Tungsten oxide aggregates: the growth exponent from a one-size model

I want the number density N(t) of open aggregates that are smaller than the gas mean free path. The smallest model I can use has one size class: at each instant all aggregates contain the same number k of primary particles. I treat k as continuous.

Premises

I take identical spherical primaries of radius a and mass m₁. They keep their size after sticking. Every contact sticks, the temperature T is constant, and there is no source, dilution or wall loss. Velocities are Maxwellian and independent, and an aggregate keeps its velocity during an encounter.

For the collision radius I set

R(k) = a k^(1/Df),

with prefactor one. Two aggregates collide when their centres approach within R(i) + R(j), so the cross-section is π[R(i) + R(j)]². This is the premise that carries the open structure into the kernel.

The kernel

The reduced mass of a pair is m₁/(1/i + 1/j). Averaging the relative speed over the Maxwell distribution gives √(8k_BT/(πμ)), where μ is that reduced mass. Multiplying by the cross-section, I get

β(i,j) = B [i^(1/Df) + j^(1/Df)]² √(1/i + 1/j),
B = a² √(8πk_BT/m₁).

If I multiply both sizes by s, the squared bracket gains s^(2/Df) and the square root gains s^(−1/2). The homogeneity is therefore

h = 2/Df − 1/2.

For equal sizes, β(k,k) = 4√2 B k^h.

Closed solution

I start from separate primaries at number density N₀. Conservation of primaries gives k = N₀/N. The collision rate per volume is ½β(k,k)N², where the factor ½ prevents double counting of pairs. Each collision removes one aggregate, so

dN/dt = −½ β(k,k) N².

With k = N₀/N this becomes

dk/dt = k^h/τ,  τ = 2/(4√2 B N₀).

For h < 1, which means Df > 4/3, I separate variables and integrate from k = 1:

k^(1−h) = 1 + (1−h)t/τ,

N(t) = N₀ [1 + (1−h)t/τ]^(−1/(1−h)).

The local decay exponent is

−d ln N/d ln t = (t/τ)/[1 + (1−h)t/τ].

It tends to

z = 1/(1−h) = 2Df/(3Df − 4)

as t → ∞. Hence N ~ t^(−z) at late times. Setting Df = 3 gives h = 1/6 and N ~ t^(−6/5).

Numbers for a model exhaust stream

I set Df = 1.9, T = 400 K and N₀ = 10¹² cm⁻³. For the oxide primaries I assume a radius of 2.5 nm and a density of 7 g/cm³; m₁ is the density times 4πa³/3. I also assume a gas mean free path of 5000 nm. The amplitudes below belong to this model. The exponent needs Df alone.

The results are:

h = 0.5526
z = 2.235
τ = 3.25 ms

After t = 0.1 s I find:

k = 411
N = 2.43 × 10⁹ cm⁻³
2R = 119 nm
local decay exponent = 2.084

The collision diameter 2R is below the assumed mean free path. Since R grows with k, this holds throughout the interval. The local exponent is still below z because the 1 in the closed solution delays the power law.

Changing Df to 3 while keeping a, m₁, T and N₀ leaves τ unchanged, since R(1) = a for every Df. At the same time I then get k = 51.4. The open aggregates have grown to more primaries each: their larger h makes β(k,k) rise faster with k.

The open aggregates with Df = 1.9 end on a steeper decline than those with Df = 3, and their number density approaches the late-time power law t^(−z) from below. The curves show N(t) from the closed solution for both values of Df, with a, m₁, T = 400 K and N₀ = 10¹² cm⁻³ held fixed; the power law is drawn for Df = 1.9.

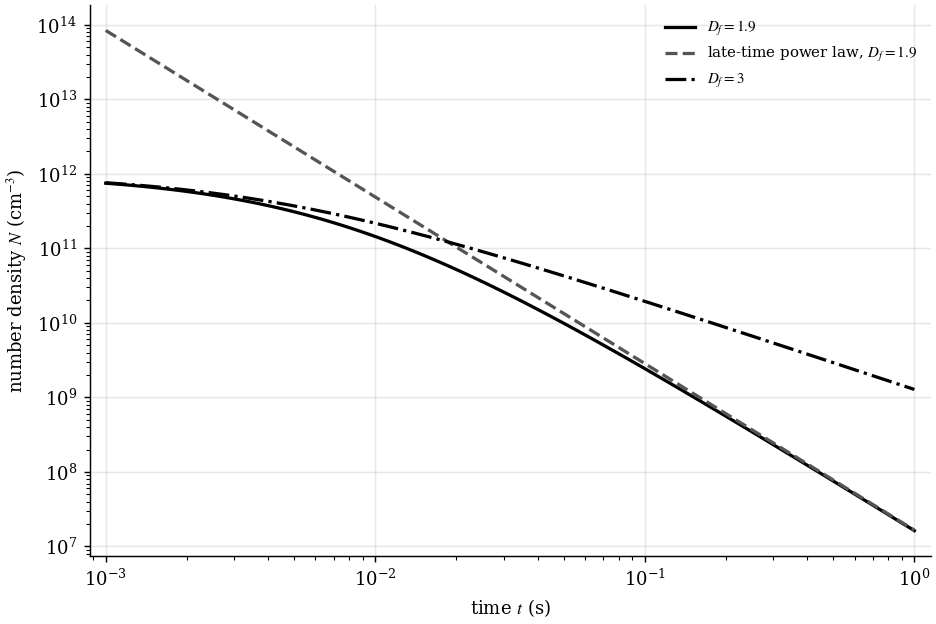

Comparison with the general statement

For a population with many sizes I write the number density per unit k as

n(k,t) = (N²/N₀) φ(x),  x = kN/N₀.

The shape φ is fixed in time, with ∫φ dx = 1 and ∫xφ dx = 1. These two conditions give total number N and total primary density N₀. Summing all collisions and using the homogeneity of β, I obtain

dN/dt = −½ B I N₀^h N^(2−h),

I = ∫∫ φ(x)φ(y) [x^(1/Df) + y^(1/Df)]² √(1/x + 1/y) dx dy.

If I is finite and h < 1, N^(h−1) grows linearly in time. The late exponent is again 1/(1−h). The shape enters through I, which changes the amplitude and leaves the exponent alone. My one-size model is the case in which φ is a single peak at x = 1, giving I = 4√2.

As a second case I impose a two-size shape: half of the aggregates at x = 1/2 and half at x = 3/2. Its mean is one, as required. The double integral becomes a sum of four terms, and I find

I/(4√2) = 1.022.

The late-time N is then (I/(4√2))^(−z) = 0.9523 times the one-size value at equal t. The exponent z is the same.

What the fixed shape contributes at Df = 1.9

The condition h < 1 controls growth among aggregates of comparable size. I also need to look at one large aggregate among primaries. Let their density be held at n₁, and treat the growth of the large aggregate as continuous:

dk/dt = n₁ β(1,k) > B n₁ k^ν,  ν = 2/Df.

For ν > 1, integrating this bound from k₀ to infinity shows that k diverges within a time shorter than

k₀^(1−ν)/[(ν−1)B n₁].

This limit tends to zero as k₀ → ∞. Here ν = 1.053, so the runaway is present in this bath even though h < 1.

For Df ≥ 2 I have ν ≤ 1. Since β(1,k) ≤ 4√2 B k^ν for k ≥ 1, growth in the same bath is at most exponential and k stays finite at every finite time.

So at Df = 1.9 the inequality h < 1 does not by itself justify a fixed shape for a population with an unlimited range of sizes. I keep the fixed shape as a separate premise. The one-size model has it built in, and under that premise the result is

N ~ t^(−1/(1−h)),  h = 2/Df − 1/2,  h < 1.